Dear Ines,

The records below determine how strongly your quantum point contact (QPC) responds when an electron moves in the Si/SiGe double dot, and how long it takes to notice. The numbers were made for this exercise and rounded as data are. Configuration A is (1, 1) and configuration B is (0, 2), the numbers being the electrons in the two dots.

THE DATA

Bias across the QPC: V = 0.500 ± 0.005 mV
Mean current in A: I = 19.4 ± 0.1 nA
The current is lower in B than in A.

For each averaging window τ, the ratio ρ is the squared difference of the mean currents in A and B, divided by the variance of the window-averaged current in A:

τ = 20 ns: ρ = 2.01
τ = 40 ns: ρ = 3.80
τ = 80 ns: ρ = 7.90
τ = 160 ns: ρ = 15.3

Each ρ has a relative standard error r = 4 %. A separate slow record gives the size of the current step, s = 0.385 ± 0.004 nA. All quoted errors are standard errors and independent of one another.

Find the transmission T in A, its change δT on going to B, and the detection time t_m, defined by ρ = 1. Then test whether the noise is shot noise alone.

THE MODEL

I take one spin-degenerate channel, with every other mode closed, including that of the second valley. The transmission is the same for both spins and constant across the bias window. The electron temperature Θ satisfies k_BΘ ≪ eV, and I use the limit Θ → 0. Here e is the positive elementary charge. The dot charge stays fixed during a window.

For τ ≫ h/(eV), Levitov–Lesovik counting statistics describe the charge transfer as

M = 2e V τ/h

independent attempts, the 2 counting spins. Each attempt succeeds with probability T. Your bias gives h/(eV) = 8.27 ps, less than a thousandth of the shortest window.

The number of transmitted electrons therefore has mean MT and variance MT(1−T). Multiplying the mean by e/τ gives the current:

I = (2e²/h) V T.

Going to B shifts the mean count by M δT. Hence

ρ = (M δT)² / [M T(1−T)] = 2e V τ δT² / [h T(1−T)].

Setting ρ = 1 gives the shot-noise-limited detection time:

t_m = h T(1−T) / (2e V δT²), so that ρ = τ/t_m.

The spectral description gives the same time. With the one-sided density S = 2eI(1−T), white noise averaged over τ has variance S/(2τ) = eI(1−T)/τ. Equating this to the squared current step, [(2e²/h)V δT]², returns t_m.

THE INVERSION

First, the current fixes the transmission:

T = hI/(2e²V) = 0.501 ± 0.0056.

The relative errors u_I and u_V of current and bias add in quadrature here, because T is proportional to I/V.

Second, the ratios fix the time. Each window gives its own estimate τ/ρ, and all four have the same relative error r. Least squares in the logarithm gives their geometric mean:

ln t_m = ¼ Σ ln(τ/ρ), with τ and t_m in the same unit,
t_m = 10.3 ns, relative error u_t = r/√4 = 2.0 %.

The squared residuals of the logarithms, summed and divided by r², give 1.33. Four data and one fitted parameter make the expected value 3, so the scatter is below its expectation and the proportionality ρ ∝ τ passes this test.

τ, the averaging window, is varied at the fixed bias V = 0.500 mV; the points are the four measured ratios ρ, and the line is τ/t_m with the fitted t_m = 10.3 ns. On logarithmic axes the points follow this line of slope 1. Extended below the shortest measured window, it reaches ρ = 1 at τ = t_m.

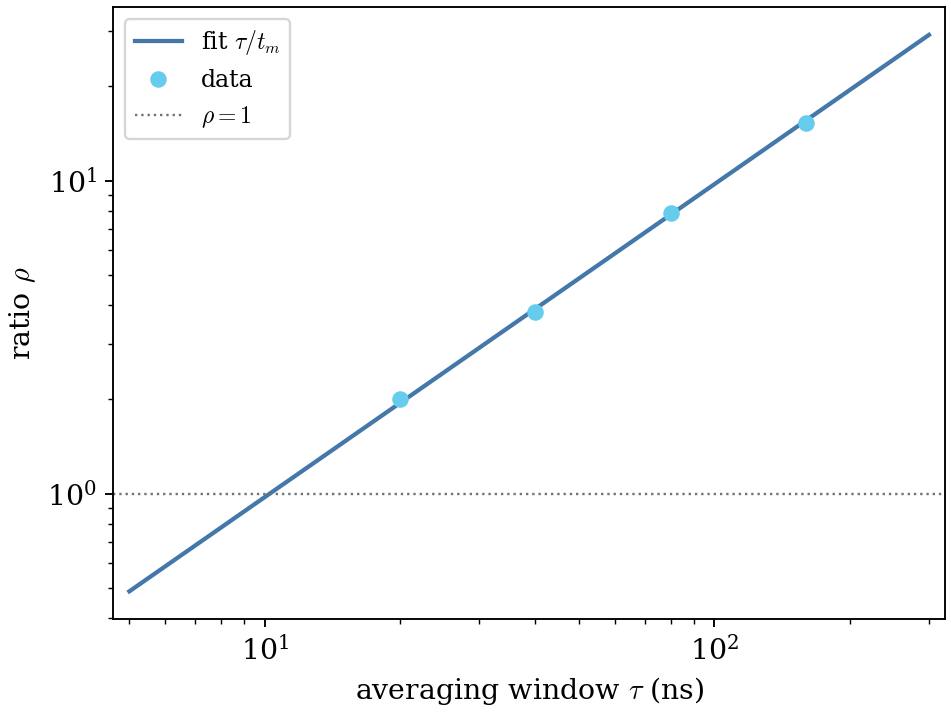

Third, solving the formula for t_m gives the size of the transmission change:

|δT| = √{h T(1−T) / (2e V t_m)} = 0.0100.

The ratio ρ contains δT squared and cannot give its sign. The lower current in B does: δT is negative, and the transmission in B is 0.491.

HOW THE ERRORS CARRY THROUGH

The bias enters |δT| twice, once directly and once through T, so the errors of T and V must not be treated as independent. Take the logarithm of the last formula and insert d ln T = d ln I − d ln V. Since

d ln[T(1−T)] = κ d ln T, κ = (1−2T)/(1−T),

the result to first order is

d ln|δT| = ½ [κ d ln I − (1+κ) d ln V − d ln t_m].

The measured quantities I, V and t_m are independent, so the relative error of |δT| is

u_δ = ½ √[κ²u_I² + (1+κ)²u_V² + u_t²].

Your data give κ = −0.0031. The three contributions to u_δ, before they are added in quadrature, are:

from the current: 7.9 × 10⁻⁴ %
from the bias: 0.50 %
from the detection time: 1.0 %

Together they make u_δ = 1.1 %, or

|δT| = 0.0100 ± 1.1 × 10⁻⁴.

The current contributes least because T(1−T) is stationary at T = 1/2, where κ vanishes. An error in the current then drops out at first order. An error in the bias does not, because V also sets the rate of attempts.

IS IT SHOT NOISE ALONE?

So far I have assumed that it is. Suppose instead that independent white noise, from an amplifier for instance, multiplies the variance by a factor F ≥ 1. The ratio then becomes ρ = τ/(F t_m), and the fit returns F t_m in place of t_m. The inversion above would make |δT| too small by the factor 1/√F.

The slow record exposes such an error, since it gives the step without using the noise. The noise-based inversion predicts a step

s_ρ = (2e²/h) V |δT| = 0.389 nA,

to be compared with the measured s = 0.385 nA. With t_fit for the fitted time, the excess factor is

F = (s/s_ρ)² = s² t_fit / [eI(1−T)].

In this expression V appears through T alone. Differentiating as before gives

d ln F = 2 d ln s + d ln t_fit − κ d ln I − (1−κ) d ln V,

and therefore, with u_s the relative error of s,

u_F = √[4u_s² + u_t² + κ²u_I² + (1−κ)²u_V²].

The result is F = 0.980 ± 0.030. It differs from 1 by less than one standard error, so the data are compatible with shot noise alone, and the values of t_m and δT stand within this model.

WHAT THIS MEANS FOR A READOUT WINDOW

At τ = t_m the two mean currents lie one noise standard deviation apart. Because ρ grows in proportion to τ, a separation of five standard deviations takes 5² t_m = 257 ns, with the same relative error as t_m. At fixed T and δT, doubling the bias would halve this time, as long as the premises of the model still hold.